\section*{Elliott enhancement of absorption at a direct gap}

Near a direct gap $E_g$, the attraction between electron and hole reshapes $\varepsilon_2(E)$, the imaginary part of the relative permittivity. Above the gap the free-pair value is multiplied by
\begin{equation}
S=\frac{z}{1-\exp(-z)},\qquad z=2\pi\sqrt{\frac{R}{E-E_g}},
\label{eq:S}
\end{equation}
where $R$ is the exciton Rydberg energy. Below the gap there are lines at $E_g-R/n^2$, with areas in $E^2\varepsilon_2$ proportional to $1/n^3$. The derivation has three parts: absorption is reduced to the probability of finding electron and hole at the same place, that probability is computed from a Coulomb wave equation, and the bound and continuum parts are put on one scale.

\subsection*{Premises and conventions}

SI units are used. The elementary charge is $e>0$, the free-electron mass is $m_0$, and $E=\hbar\omega$ is the photon energy. Fields vary as $\exp(-i\omega t)$, so that $\varepsilon_2>0$ means absorption. The premises are:
\begin{itemize}
\item The valence band is full and the conduction band is empty before the light arrives. Both are isotropic and parabolic around the same wavevector, with reduced mass $\mu$.
\item The photon wavevector is set to zero, so electron and hole are created with zero total momentum.
\item The interband momentum matrix element along the polarisation $\hat{\mathbf e}$ is a constant $p\neq0$ for each of two spin channels (a dipole-allowed transition).
\item Electron and hole attract through a Coulomb potential screened by a constant $\varepsilon_b$. Electron--hole exchange, broadening and coupling to other bands are left out.
\item The light is weak, and its macroscopic field in the film is the field that acts on the electrons.
\end{itemize}

With $\mathbf r$ the electron--hole separation, the pair envelope $\phi_\lambda(\mathbf r)$ then obeys the effective-mass equation
\begin{equation}
\left[-\frac{\hbar^2}{2\mu}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon_b r}\right]\phi_\lambda=(E_\lambda-E_g)\,\phi_\lambda .
\label{eq:wannier}
\end{equation}

\subsection*{Step 1: absorption measures the envelope at zero separation}

Let the vector potential be $\hat{\mathbf e}A_0\cos\omega t$. The part of the perturbation that absorbs a photon is $(eA_0/2m_0)\,\hat{\mathbf e}\cdot\mathbf P\,\exp(-i\omega t)$, where $\mathbf P$ is the total electron momentum. Fermi's golden rule gives the transition rate in a volume $V$,
\begin{equation}
w=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m_0}\right)^2\sum_{\lambda,\sigma}\left|\langle\lambda\sigma|\hat{\mathbf e}\cdot\mathbf P|0\rangle\right|^2\delta(E_\lambda-E),
\label{eq:rate}
\end{equation}
with $\sigma$ the spin channel. The electric field amplitude is $\omega A_0$, so the mean power absorbed per volume is $\tfrac12\omega\varepsilon_0\varepsilon_2(\omega A_0)^2$. Setting this equal to $\hbar\omega w/V$ gives
\begin{equation}
\varepsilon_2=\frac{2\hbar w}{V\varepsilon_0\omega^2A_0^2}
=\frac{\pi e^2}{\varepsilon_0m_0^2\omega^2V}\sum_{\lambda,\sigma}\left|\langle\lambda\sigma|\hat{\mathbf e}\cdot\mathbf P|0\rangle\right|^2\delta(E_\lambda-E).
\label{eq:eps2general}
\end{equation}

A pair state is a superposition of vertical excitations with amplitudes $A_\lambda(\mathbf k)$, where $\sum_{\mathbf k}|A_\lambda|^2=1$. Its envelope is
\begin{equation}
\phi_\lambda(\mathbf r)=\frac{1}{\sqrt V}\sum_{\mathbf k}A_\lambda(\mathbf k)\exp(i\mathbf k\cdot\mathbf r),
\qquad \int|\phi_\lambda|^2\,d^3r=1 .
\end{equation}
Since $p$ is constant, it comes out of the sum over $\mathbf k$:
\begin{equation}
\langle\lambda\sigma|\hat{\mathbf e}\cdot\mathbf P|0\rangle=p\sum_{\mathbf k}A_\lambda^*(\mathbf k)=p\sqrt V\,\phi_\lambda^*(0).
\end{equation}
The volume cancels in \eqref{eq:eps2general}. Without exchange the two spin channels contribute equally, which gives a factor 2. With $\omega=E/\hbar$,
\begin{equation}
E^2\varepsilon_2(E)=B\,\rho(E),\qquad
B=\frac{2\pi e^2\hbar^2|p|^2}{\varepsilon_0m_0^2},\qquad
\rho(E)=\sum_\lambda|\phi_\lambda(0)|^2\,\delta(E_\lambda-E).
\label{eq:rho}
\end{equation}
All effects of the attraction are now contained in $\rho(E)$.

\subsection*{Step 2: the radial equation}

Define the exciton radius and Rydberg energy
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon_b\hbar^2}{\mu e^2},\qquad R=\frac{\hbar^2}{2\mu a^2}.
\end{equation}
The potential in \eqref{eq:wannier} is then $-2Ra/r$. Near the origin a state of angular momentum $l$ behaves as $r^l$, so states with $l\geq1$ vanish there and drop out of $\rho$. For $l=0$ put $x=r/a$ and
\begin{equation}
\phi=\frac{N}{\sqrt{4\pi}}\,\frac{u(x)}{x},\qquad u(0)=0,\quad u'(0)=1 .
\end{equation}
This choice of slope makes $|\phi(0)|^2=N^2/4\pi$, and normalisation requires
\begin{equation}
a^3N^2\int u^2\,dx=1,\qquad\text{hence}\qquad
|\phi(0)|^2=\frac{1}{4\pi a^3\int u^2\,dx}.
\label{eq:contact}
\end{equation}
With $E-E_g=R\kappa^2$, equation \eqref{eq:wannier} becomes
\begin{equation}
u''+\left(\frac2x+\kappa^2\right)u=0 .
\label{eq:radial}
\end{equation}
Insert $u=x\exp(i\kappa x)f$ and use the variable $s=-2i\kappa x$. The result is Kummer's equation,
\begin{equation}
s\frac{d^2f}{ds^2}+(2-s)\frac{df}{ds}-\alpha f=0,\qquad \alpha=1-\frac{i}{\kappa}.
\end{equation}
Its solution that is regular at the origin with $f(0)=1$ is the confluent hypergeometric function $M(\alpha,2,s)$, so
\begin{equation}
u(x)=x\exp(i\kappa x)\,M\!\left(1-\frac i\kappa,\,2,\,-2i\kappa x\right).
\label{eq:u}
\end{equation}
This function is real for real $\kappa$, because \eqref{eq:radial} and the conditions at the origin are real.

\subsection*{Step 3: the continuum above the gap}

Let $\kappa>0$ and $\eta=1/\kappa$. The large-argument expansion of Kummer's function on the negative imaginary axis has the leading terms
\begin{equation}
M(\alpha,2,s)\to\frac{\exp(s)\,s^{\alpha-2}}{\Gamma(\alpha)}+\frac{(-s)^{-\alpha}}{\Gamma(2-\alpha)},
\end{equation}
with principal values of the powers. Here $s=2\kappa x\exp(-i\pi/2)$ and $-s=2\kappa x\exp(i\pi/2)$, so each power contributes a factor $\exp(-\pi\eta/2)$. The two terms are complex conjugates after multiplication by $\exp(i\kappa x)$, and they add to
\begin{equation}
u(x)\to A\sin\theta(x),\qquad A=\frac{\exp(-\pi\eta/2)}{\kappa\,|\Gamma(1+i\eta)|},
\label{eq:asym}
\end{equation}
\begin{equation}
\theta(x)=\kappa x+\eta\ln(2\kappa x)-\arg\Gamma(1+i\eta).
\end{equation}

To count states, enclose the relative motion in a sphere of radius $La$ with $u(L)=0$, and let $L\to\infty$. In this limit the density $\rho$ at the origin does not depend on the boundary condition at the distant wall. Two leading-order results are needed.
\begin{itemize}
\item The mean of $\sin^2\theta$ is $1/2$, so $\int_0^Lu^2dx\to A^2L/2$. The corrections grow at most as $\ln L$.
\item Neighbouring levels differ by $\pi$ in $\theta(L)$. Since $d\theta(L)/d\kappa=L+O(\ln L)$, there are $L/\pi$ levels per unit of $\kappa$.
\end{itemize}
From $E-E_g=R\kappa^2$ follows $d\kappa/dE=1/(2R\kappa)$. Combining this with \eqref{eq:contact},
\begin{equation}
\rho(E)=\frac{1}{2\pi a^3A^2L}\cdot\frac L\pi\cdot\frac{1}{2R\kappa}
=\frac{\kappa}{4\pi^2a^3R}\cdot\frac{1}{\kappa^2A^2}.
\label{eq:rhocont}
\end{equation}
The sphere radius has cancelled.

For free pairs the term $2/x$ is absent from \eqref{eq:radial}. Then $u=\sin(\kappa x)/\kappa$, and $\kappa^2A^2=1$. The first factor in \eqref{eq:rhocont} is therefore the free-pair density,
\begin{equation}
\rho_0(E)=\frac{\kappa}{4\pi^2a^3R}
=\frac{1}{4\pi^2}\left(\frac{2\mu}{\hbar^2}\right)^{3/2}\sqrt{E-E_g}.
\label{eq:free}
\end{equation}
Counting plane waves gives the same expression: $k^3/6\pi^2$ states per volume lie below the energy $E_g+\hbar^2k^2/2\mu$, and the derivative with respect to energy is \eqref{eq:free}.

The second factor in \eqref{eq:rhocont} is the enhancement. The identity $|\Gamma(1+i\eta)|^2=\pi\eta/\sinh(\pi\eta)$ gives
\begin{equation}
S=\frac{1}{\kappa^2A^2}=\frac{\pi\eta\exp(\pi\eta)}{\sinh(\pi\eta)}
=\frac{2\pi\eta}{1-\exp(-2\pi\eta)} .
\end{equation}
With $z=2\pi\eta=2\pi\sqrt{R/(E-E_g)}$ this is \eqref{eq:S}. The factors $B$ and $1/E^2$ are the same with and without attraction, so $S$ multiplies the free-pair $\varepsilon_2$ at the same photon energy.

\subsection*{Step 4: the lines below the gap}

For $E<E_g$ put $\kappa=iq$ with $q>0$. Equation \eqref{eq:u} becomes
\begin{equation}
u=x\exp(-qx)\,M\!\left(1-\frac1q,\,2,\,2qx\right).
\end{equation}
At large $x$ the function $M$ grows as $\exp(2qx)(2qx)^{-1-1/q}/\Gamma(1-1/q)$. A normalisable state requires this term to vanish, which happens when $1-1/q$ is zero or a negative integer. Hence $q=1/n$ with $n=1,2,3,\ldots$, and
\begin{equation}
E_n=E_g-\frac{R}{n^2}.
\end{equation}
At $E=E_g$ itself, the solution is $u=\sqrt{x/2}\,J_1(\sqrt{8x})$. Its amplitude grows as $x^{1/4}$, so it is no bound state and adds no line.

The series for $M$ now ends and is an associated Laguerre polynomial:
\begin{equation}
u_n=\frac xn\exp(-x/n)\,L^{1}_{n-1}(2x/n).
\end{equation}
With $s=2x/n$ the normalisation integral is
\begin{equation}
\int_0^\infty u_n^2\,dx=\frac n8\int_0^\infty s^2\exp(-s)\left[L^1_{n-1}(s)\right]^2ds .
\end{equation}
The recurrence relation
\begin{equation}
sL^1_{n-1}=2nL^1_{n-1}-nL^1_n-nL^1_{n-2}
\end{equation}
(with $L^1_{-1}=0$) removes one power of $s$. The polynomials are orthogonal with weight $s\exp(-s)$, and the squared norm of $L^1_{n-1}$ is $n$. The integral over $s$ is therefore $2n\cdot n=2n^2$, so that
\begin{equation}
\int_0^\infty u_n^2\,dx=\frac{n^3}{4},\qquad |\phi_n(0)|^2=\frac{1}{\pi a^3n^3}.
\label{eq:bound}
\end{equation}

\subsection*{Step 5: the complete spectrum}

Insert \eqref{eq:rhocont} and \eqref{eq:bound} in \eqref{eq:rho}. In the continuum $\kappa S=2\pi/[1-\exp(-z)]$, so both parts share one prefactor:
\begin{equation}
E^2\varepsilon_2=C\left[\sum_{n=1}^{\infty}\frac{2R}{n^3}\,\delta\!\left(E-E_g+\frac{R}{n^2}\right)+\frac{\Theta(E-E_g)}{1-\exp(-z)}\right],
\label{eq:elliott}
\end{equation}
\begin{equation}
C=\frac{B}{2\pi a^3R}=\frac{e^2\hbar^2|p|^2}{\varepsilon_0m_0^2a^3R}.
\end{equation}
Here $\Theta$ is the unit step function. Three consequences follow.

\textbf{Finite step.} As $E\to E_g$ from above, $z\to\infty$ and $E^2\varepsilon_2\to C$. The free-pair density vanishes as $\sqrt{E-E_g}$, while $S$ diverges as $1/\sqrt{E-E_g}$. Their product stays finite.

\textbf{Smooth junction.} The spacing $E_{n+1}-E_n$ tends to $2R/n^3$ for large $n$. Line area divided by spacing thus tends to $C$, which is the height of the continuum at the gap. In $\varepsilon_2$ itself, line $n$ has the area $2RC/(n^3E_n^2)$.

\textbf{Slow decay of the enhancement.} Rewriting \eqref{eq:S} gives
\begin{equation}
S=\frac z2+\frac z2\coth\frac z2\;\geq\;1+\frac z2=1+\pi\sqrt{\frac{R}{E-E_g}},
\label{eq:tail}
\end{equation}
because $y\coth y\geq1$. To bring $S-1$ below a tolerance $\delta$, the excess energy must therefore exceed $\pi^2R/\delta^2$.

\subsection*{Numerical illustration: GaN}

The isotropic two-band model is given the compiled gap of GaN, 3.44 eV (300 K, Wing 2021), and the compiled binding energy of its lowest singlet exciton, 20.4 meV (temperature not stated, Yang 2013). In the model the $n=1$ binding energy is $R$. The first line then lies at 3.420 eV. The first three lines are:

\begin{center}
\begin{tabular}{ccc}
$n$ & $E_g-E_n$ (meV) & area in $E^2\varepsilon_2/C$ (meV)\\
\hline
1 & 20.4 & 40.8\\
2 & 5.10 & 5.10\\
3 & 2.27 & 1.51
\end{tabular}
\end{center}

Above the gap, equations \eqref{eq:S} and \eqref{eq:elliott} give:

\begin{center}
\begin{tabular}{cccc}
$E-E_g$ (meV) & $z$ & $S$ & $E^2\varepsilon_2/C$\\
\hline
10 & 8.97 & 8.98 & 1.00\\
50 & 4.01 & 4.09 & 1.02\\
200 & 2.01 & 2.32 & 1.16
\end{tabular}
\end{center}

Suppose $|p|^2$ is extracted from the model's $\varepsilon_2$ at 50 meV above the gap with the free-pair formula, with $\mu$ and $E_g$ known. The value comes out too large by the factor $S=$ 4.09. By \eqref{eq:tail}, an error below 10 percent would require an excess energy above 20.1 eV, which is larger than the gap itself.

Step 5 is illustrated by the continuum part of $E^2\varepsilon_2/C$, plotted against the excess energy $E-E_g$ with attraction and for free pairs, both at $R=$ 20.4 meV. With attraction the spectrum starts at a finite step and then rises slowly, while the free-pair curve starts from zero. The ratio of the two curves is $S$, and they are still well apart at 200 meV above the gap.

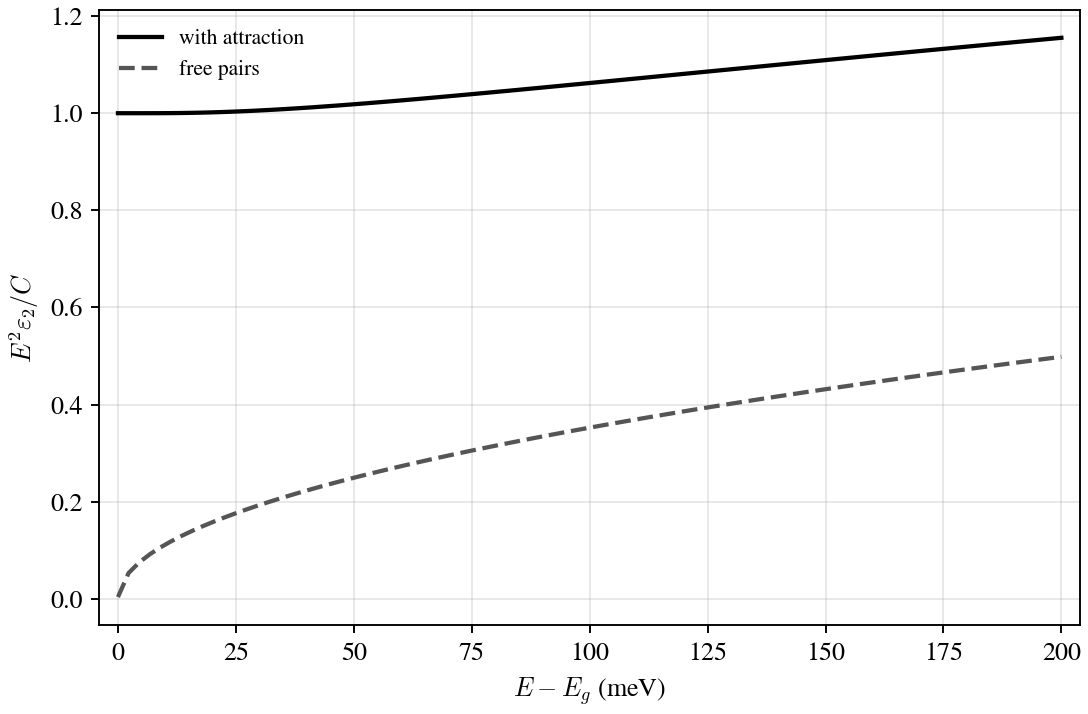

